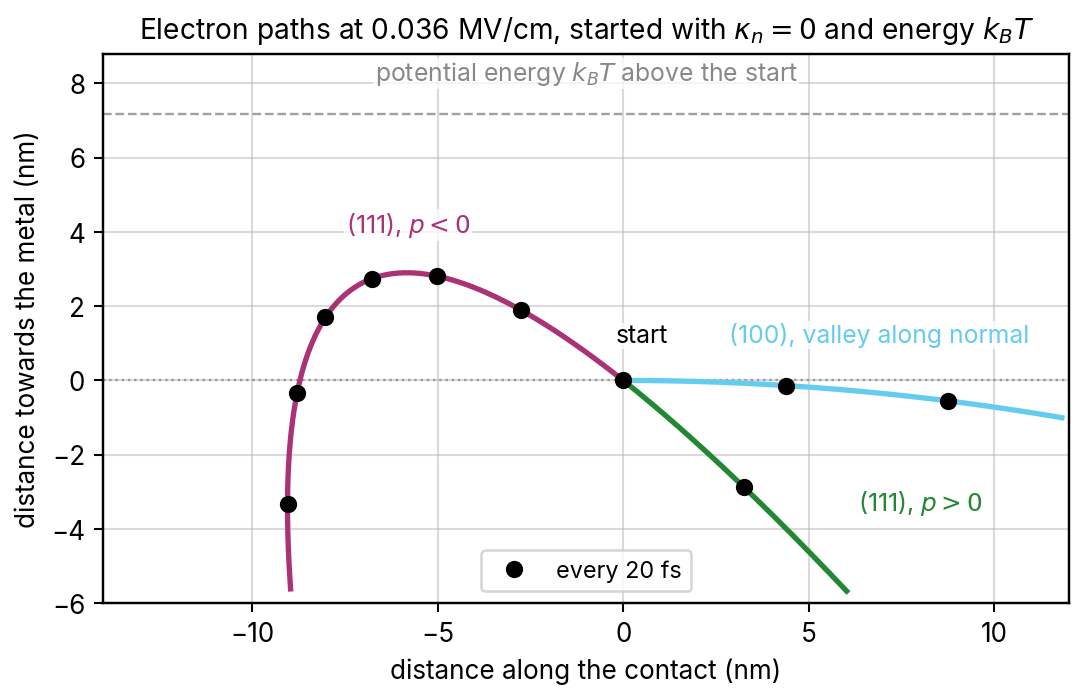

**Figure 1.** Calculated collision-free electron paths in silicon beside a metal contact, in a uniform field that pushes electrons away from the metal. Each electron starts with kinetic energy $k_BT$ (300 K) and no wavevector component along the contact normal, $\kappa_n=0$, measured from the valley centre. Magenta and green: one valley at a (111) face, with opposite signs of the in-plane wavevector $p$ along the valley's tilt. Light blue: a valley aligned with the normal of a (100) face. Dots mark 20 fs intervals. At the dashed line, the potential energy has risen by $k_BT$. The valleys are parabolic, with rough masses $m_l=0.92\,m_0$ and $m_t=0.19\,m_0$; the image force is omitted.

The light-blue path leaves the start parallel to the contact, whereas the magenta path climbs towards the metal from the same condition, $\kappa_n=0$. In a tilted valley, velocity and wavevector are not parallel, so in-plane wavevector alone can carry an electron outwards. The climb ends well below the dashed line, with the electron still moving sideways. Because the field acts only along the normal, the in-plane wavevector is conserved, and the energy left at the summit is the least an electron with that wavevector can have. This minimum sets its thermal weight in emission over a barrier.

The summit therefore gives access to the Richardson constant $A^*$, the prefactor of thermionic emission. Let $h$ be the summit height, $H$ the height of the dashed line, and $u$ the sideways speed, obtained from the horizontal spacing of the two dots that straddle the summit. The mass governing this sideways motion is

$$m_\parallel=\frac{2k_BT\,(1-h/H)}{u^2}.$$

With $k_BT=0.02585$ eV and $m_0=5.69$ eV fs² nm⁻², the readings give $m_\parallel\approx0.7\,m_0$. The other in-plane direction has mass $m_t$, and all six valleys are equivalent at a (111) face. For ideal emission, in which every electron crossing the barrier top enters the metal,

$$\frac{A^*}{A_0}=\frac{6\sqrt{m_\parallel m_t}}{m_0}\approx2.2,$$

where $A_0$ is the free-electron value; the closed expression for the same model gives 2.15. Selecting emitted electrons by $\kappa_n>0$ instead of by outward velocity would replace $m_\parallel$ by $0.40\,m_0$ and yield only 1.66. An error of 0.1 nm in the dot spacing shifts the graphical estimate by about 6%, small enough to distinguish these two counting rules, though not to resolve the (111) constant from the (100) value of 2.05.